Dear colleague,

A thin fluoride film that grows by field-driven injection of metal ions at constant voltage follows, after an initial transient, an inverse logarithmic law: its reciprocal thickness falls almost linearly with the logarithm of time. I derive this law for you in four steps, finding the voltage across the film, the ion flux that it drives, the time needed to reach a given thickness, and the thin-film limit of that time. I then define the thickness at which growth practically stops and evaluate it for a model of your copper gasket in ClF₃ at room temperature.

1. Premises and conventions

A flat metal M carries a film of the fluoride MF_z, of thickness x, and the gas lies beyond the film. The temperature T is uniform and constant. I write k for Boltzmann's constant, ε₀ for the vacuum permittivity, e for the positive elementary charge and q = ze for the charge of a metal ion. Numbers of atoms, ions and sites are counted per unit area. The clock starts at t = 0, when the thickness is x₀.

P1. The film is dense and uniform, with relative permittivity ε and volume Ω per formula unit. It loses no material by evaporation, cracking or flaking.

P2. The gas maintains a fixed number Nₛ of adsorbed fluorine atoms on the outer surface, neutral and ionised together, and replaces those that are consumed. Each can accept one electron into a level at a depth χ below the local vacuum level. The metal has work function Φ. Before any charge is transferred the vacuum level is flat, so the acceptor level lies below the Fermi level by Δ = χ − Φ, which I take to be positive.

P3. Electrons cross the film fast enough to keep these levels in equilibrium with the metal. The occupation is given by the Fermi function, with no degeneracy factor.

P4. The charge of the ions in transit is small compared with the charge on the outer surface and is omitted in calculating the field.

P5. The mobile ions are the cations. They hop independently between planes a distance a apart, over saddle points midway between the planes, and x₀ is at least a. A fixed number N of atoms at the metal surface are in a position to enter the film. In zero field every saddle lies at an energy W above the starting state in the metal, and every site inside the film lies at an energy U below the saddles, with 0 < U < W. A hop over a barrier B has the rate ν exp(−B/kT), with one attempt frequency ν for all hops. The field shifts the energies of sites and saddles without moving them, and leaves each barrier several times kT high. An ion that reaches the outer surface is bound there as fluoride and does not return.

P6. The ion flux takes its steady value at each thickness, and the thickness is treated as a continuous variable.

2. The voltage across the film

Electrons pass from the metal into the acceptor levels because these start out below the Fermi level. Let n be the number of negative fluorine ions so formed. Their charge −en is balanced by a charge +en on the metal. By P4 and Gauss's law the field in the film is uniform and points from the metal to the gas, with magnitude

E = V/x = en/(εε₀).   (1)

Here V > 0 is the potential of the metal minus that of the outer surface. This voltage raises the energy of an electron at the outer surface by eV, which puts the acceptor level at eV − Δ relative to the Fermi level. By P3 the occupied fraction is

f = n/Nₛ = 1/[1 + exp((eV − Δ)/kT)].   (2)

Eliminating n between (1) and (2) gives

x = [εε₀V/(eNₛ)] [1 + exp((eV − Δ)/kT)].   (3)

The right side increases steadily from zero to infinity with V, so each thickness has one voltage. Take the logarithm of (3) and differentiate with respect to ln V. The first bracket contributes 1 and the second contributes (1 − f)eV/kT, so that

d ln V/d ln x = 1/[1 + (1 − f)eV/kT].   (4)

When (1 − f)eV/kT is large, a fractional change in thickness therefore produces a much smaller fractional change in voltage. For this regime I add a last premise.

P7. The voltage is held constant, at the value that (3) gives for a reference thickness xᵣ within the range of growth considered.

By (1) the field then falls as 1/x while the film thickens.

3. The ion flux

The field lowers the energy of a cation at a distance s from the metal by qEs. A saddle lies a/2 from each neighbouring plane, so every outward barrier is lowered by qaE/2 and every inward barrier is raised by the same amount. Define a length x₁ and a dimensionless variable y by

x₁ = qaV/(2kT),   y = x₁/x = qaE/(2kT).   (5)

Thus y is the lowering of the barrier in units of kT, and x₁ is the thickness at which that lowering equals kT. By P5 the rates of injection from the metal, of an outward hop in the film and of an inward hop are, in that order,

Γ₀ = ν exp(−W/kT) exp(y),
Γ₊ = ν exp(−U/kT) exp(y),
Γ₋ = ν exp(−U/kT) exp(−y).

The ratio of the last two is r = Γ₋/Γ₊ = exp(−2y), which is less than 1.

Let the film be m = x/a jumps thick. Plane 0 is the metal surface and plane m is the outer surface. Let cⱼ be the number of mobile ions on plane j, with cₘ = 0 because arriving ions are bound. In the steady state the same net flux J crosses every saddle:

J = NΓ₀ − Γ₋c₁,
J = Γ₊cⱼ − Γ₋cⱼ₊₁   for j = 1, …, m − 1.   (6)

Multiply the equation for plane j by r^j and add all of them to the first equation. Since r^j Γ₊ = r^(j−1) Γ₋, each population appears twice with opposite signs and cancels. What remains is J[1 + r + … + r^(m−1)] = NΓ₀, and summing the geometric series gives

J = NΓ₀ (1 − r)/(1 − r^m).   (7)

Substitution shows that the populations that satisfy (6) with this flux are

cⱼ = (NΓ₀/Γ₊) [1 − r^(m−j)]/(1 − r^m).   (8)

Each is smaller than C = NΓ₀/Γ₊ = N exp(−(W − U)/kT), so fewer than mC ions per unit area are in transit. This turns two premises into conditions that you can check. P4 is met when zmC/n is much less than 1. For P6, the mean transit time is the number in transit divided by J, and the film thickens at the rate ΩJ, so it gains less than mCΩ during one transit. At constant voltage r^m = exp(−2x₁/a) is fixed, so the flux (7) is proportional to sinh y. Hence |d ln J/dx| = (y coth y)/x, which is less than (1 + y)/x. The fractional change of the flux during one transit is therefore less than CΩ(1 + y)/a, and the flux can follow the growth when this is much less than 1.

Each ion that arrives adds one formula unit to the film, so dx/dt = ΩJ. Insert (7), use r^m = exp(−2x₁/a) = exp(−qV/kT), and let x vary continuously as P6 allows:

dx/dt = u₀ exp(x₁/x) [1 − exp(−2x₁/x)]/[1 − exp(−qV/kT)],   (9)

where the velocity u₀ is

u₀ = ΩNν exp(−W/kT).

For x ≥ a we have 0 < r^m ≤ r, so the quotient of the two brackets in (9) lies between 1 − r and 1. The rate (9) therefore falls short of u₀ exp(x₁/x) by at most a fraction r = exp(−2x₁/x) of the latter. For x much less than x₁ we thus have

dx/dt = u₀ exp(x₁/x).   (10)

This is the statement J = NΓ₀. The field carries the injected ions away from the metal, and the injection step sets the rate.

4. The time needed to reach a given thickness

Separate the variables in (10) and integrate from x₀ to x:

u₀t = ∫ exp(−x₁/s) ds, with s from x₀ to x.

Substitute w = x₁/s, so that ds = −x₁ dw/w², and define

G(y) = ∫ exp(−w) w⁻² dw, with w from y to ∞.

The integral for u₀t is then x₁[G(x₁/x) − G(x₁/x₀)]. I absorb the lower limit into a constant time t₀ and write

u₀(t + t₀)/x₁ = G(y),   t₀ = (x₁/u₀) G(x₁/x₀).   (11)

The constant t₀ records the initial thickness and involves no assumption about growth below x₀. Since G decreases steadily with y, equation (11) gives one thickness for each time. Integrating by parts, with w⁻² as the factor that is integrated, gives a form for numerical work:

G(y) = exp(−y)/y − E₁(y),   (12)

where the exponential integral E₁(y) is the integral of exp(−w)/w from y to ∞.

To find the behaviour at large y, integrate by parts the other way, with exp(−w) as the factor that is integrated:

G(y) = exp(−y)/y² − 2 ∫ exp(−w) w⁻³ dw, with w from y to ∞.

The remaining integral is positive, so G is less than exp(−y)/y². That integral is also less than G/y, because 1/w < 1/y inside the range of integration. Hence G exceeds exp(−y)/y² − 2G/y, which means that (1 + 2/y)G exceeds exp(−y)/y². The two inequalities together read

G(y) = g(y) exp(−y)/y²,   with   y/(y + 2) < g(y) < 1.   (13)

The first relation defines g. The bounds hold for every positive y and show that g tends to 1 as x/x₁ tends to zero.

5. The inverse logarithmic law

Insert (13) into (11) and multiply by y² = x₁²/x²:

x₁u₀(t + t₀)/x² = g exp(−x₁/x).

Take the logarithm and use ln(t + t₀) = ln t + ln(1 + t₀/t). The result is

x₁/x = −ln(x₁u₀t/x²) − δ,   δ = ln(1 + t₀/t) − ln g.   (14)

Both contributions to δ are positive. By (13), −ln g is less than ln(1 + 2/y), and ln(1 + p) < p for every positive p. Therefore

0 < δ < t₀/t + 2x/x₁.   (15)

For x much less than x₁ and t much greater than t₀, the term δ is much less than 1, while the left side of (14) is much greater than 1. Dropping δ gives the law that I set out to derive:

x₁/x ≈ −ln(x₁u₀t/x²).   (16)

Its range of validity is set by P1 to P7 and these two inequalities. The argument of the logarithm is close to exp(−x₁/x), far below 1, so the right side is positive.

Equation (16) contains x on both sides, but it can be solved. Call its solution xₐ and put yₐ = x₁/xₐ. Exponentiating gives yₐ² exp(yₐ) = x₁/(u₀t). Take the square root and divide by 2:

(yₐ/2) exp(yₐ/2) = ½ √(x₁/(u₀t)).

The principal branch of the Lambert function, which I write as Λ, is defined for positive p by Λ(p) exp(Λ(p)) = p. Hence

xₐ = x₁/[2Λ(½ √(x₁/(u₀t)))].   (17)

To bound the error of this thickness, put H(y) = y + 2 ln y. Equation (16) says that H(yₐ) = ln(x₁/(u₀t)), and (14) says that H(y) is smaller than this by δ. The slope of H exceeds 1, so 0 < yₐ − y < δ. Since (x − xₐ)/x = (yₐ − y)/yₐ, the bound (15) gives

0 < (x − xₐ)/x < (x/x₁)(t₀/t + 2x/x₁).   (18)

The law thus underestimates the solution of (10), and once the initial thickness has been forgotten its relative error is less than 2(x/x₁)².

6. The slope of your plot and the practical end of growth

Put τ = u₀(t + t₀)/x₁ and differentiate G(y) = τ. Because dG/dy = −exp(−y)/y², we have dy/dτ = −y² exp(y). Multiplying by τ and using (13) gives dy/d ln τ = −g, or

d(1/x)/d ln(t + t₀) = −g/x₁.   (19)

Integrate this between two of your readings, a thickness x_A at time t_A and a thickness x_B at a later time t_B:

1/x_B = 1/x_A − (ḡ/x₁) ln[(t_B + t₀)/(t_A + t₀)].   (20)

Here ḡ is the mean of g over that interval of logarithmic time. The lower bound in (13) equals x₁/(x₁ + 2x) and is smallest at x_B, so ḡ lies between x₁/(x₁ + 2x_B) and 1. A plot of 1/x against ln(t + t₀) is therefore nearly straight for x much less than x₁. The reciprocal of the magnitude of its slope, x₁/ḡ, lies between x₁ and x₁ + 2x_B.

Equation (19) can also be written as d ln x/d ln(t + t₀) = gx/x₁. A given fractional increase of t + t₀ thus produces a fractional increase in thickness that is smaller by at least the factor x/x₁. The rate (10) is nevertheless positive at every thickness, so a practical stop has to be defined by a threshold. Let u_c be the smallest growth rate that matters to you, with u_c much greater than u₀. Setting the rate (10) equal to u_c and inserting the definitions of x₁ and u₀ gives

x_c = x₁/ln(u_c/u₀) = qaV/(2[W − kT ln(ΩNν/u_c)]).   (21)

The rate decreases with thickness, so it stays below u_c beyond x_c. By (11) and (13), with exp(−x₁/x_c) = u₀/u_c, this thickness is reached at the time t_c given by

t_c + t₀ = g(x₁/x_c) x_c²/(x₁u_c).   (22)

Differentiating (21) gives d ln x_c/d ln u_c = −x_c/x₁. For x_c much less than x₁ the stopping thickness therefore depends weakly on the threshold you choose. This condition is the same as requiring the square bracket in (21) to be much greater than kT.

7. A copper gasket in ClF₃

Take T = 300 K, and assume the net reaction Cu + ClF₃ → CuF₂ + ClF, so that z = 2. The gas enters the model through Nₛ and χ. I use two compiled values for copper: the work function of the (100) face, Φ = 4.73 eV (listed by Patra, 2017), and the Debye temperature, θ = 343 K (listed by Wikipedia). I assume that the gasket surface has this work function and that the attempt frequency is ν = kθ/h = 7.15 × 10¹² s⁻¹, where h is Planck's constant.

The remaining parameters are all assumed, so the results below belong to the model and are not properties of copper fluoride:

acceptor depth χ = 6.0 eV;
adsorbed fluorine Nₛ = 10 nm⁻²;
relative permittivity ε = 5;
volume per formula unit Ω = 0.04 nm³;
jump distance a = 0.4 nm;
injection sites N = 1 nm⁻²;
injection barrier W = 1.4 eV;
migration barrier U = 0.8 eV;
initial thickness x₀ = 1 nm;
reference thickness xᵣ = 2 nm.

Solving (3) at xᵣ gives V = 1.37 V, with an occupied fraction f = 0.019. The logarithmic derivative (4) is 0.019, so we are in the regime of P7. The three constants of the growth law are

x₁ = 21.2 nm,   u₀ = 8.65 × 10⁻¹³ nm/s,   t₀ = 30 s.

For each exposure below I give the thickness x from (11) and (12), the thickness xₐ from the inverse logarithmic law (17), and the rate from (10). A year is taken as 365 days.

1 hour: x = 1.26 nm, xₐ = 1.25 nm, rate 580 nm per year.
1 day: x = 1.51 nm, xₐ = 1.50 nm, rate 35 nm per year.
30 days: x = 1.91 nm, xₐ = 1.89 nm, rate 1.8 nm per year.
1 year: x = 2.36 nm, xₐ = 2.32 nm, rate 0.22 nm per year.
10 years: x = 2.99 nm, xₐ = 2.91 nm, rate 0.033 nm per year.

From the first entry to the last the time increases by a factor of 87600 and the thickness by a factor of 2.37, while x₁/x falls from 16.9 to 7.11. At ten years the law (16) falls short of x by 2.4 per cent, within the bound of 4.0 per cent from (18). If you put the first and last entries into (20), you obtain x₁/ḡ = 24.7 nm, which lies between x₁ and x₁ + 2x_B = 27.2 nm as required.

The reciprocal thickness 1/x of the model film is plotted against time on a logarithmic axis, from the full solution (11) and from the law (17), at T = 300 K and V = 1.37 V. For times shorter than t₀ = 30 s the full solution stays near 1/x₀, whereas the law, which takes no account of the initial thickness, lies well above it. Once t is much greater than t₀ the two curves run close together and fall almost linearly with ln t, the law remaining slightly higher because it underestimates the thickness.

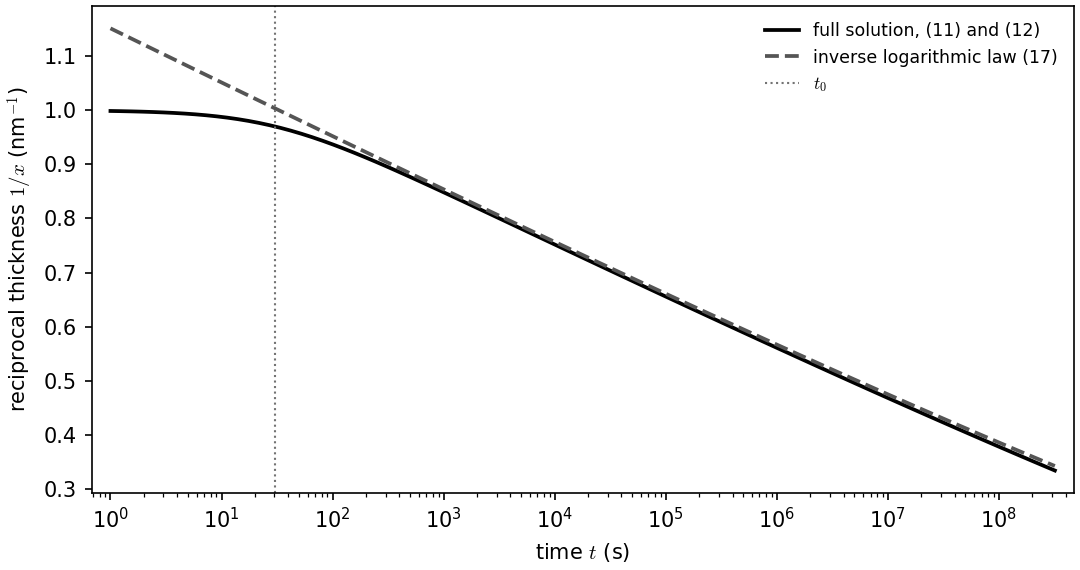

The conditions found along the way are met over this range. The field is strongest at x₀, where the lowest barrier, U − qaE/2, is still 9.7 times kT. The bound CΩ(1 + y)/a on the change of flux during one transit is also largest at x₀, where it is 1.9 × 10⁻¹⁰. The other two measures grow with thickness, so I evaluate them at ten years. The space-charge ratio zmC/n is 9.8 × 10⁻⁹, and the fraction exp(−2x₁/x) that bounds the effect of inward hops is 6.7 × 10⁻⁷. To test P7, I have also integrated (9) numerically with the voltage following (3) at every thickness. The ten-year thickness is then 3.00 nm, within 1 per cent of the constant-voltage value.

Finally, choose a threshold u_c of 0.1 nm per year. Equations (21) and (22) give x_c = 2.59 nm, reached after 2.6 years. Raising the assumed injection barrier by 0.1 eV would change x_c to 1.8 nm, and lowering it by the same amount would change it to 4.9 nm. In all three cases the fluoride on the model gasket practically stops growing at a few nanometres.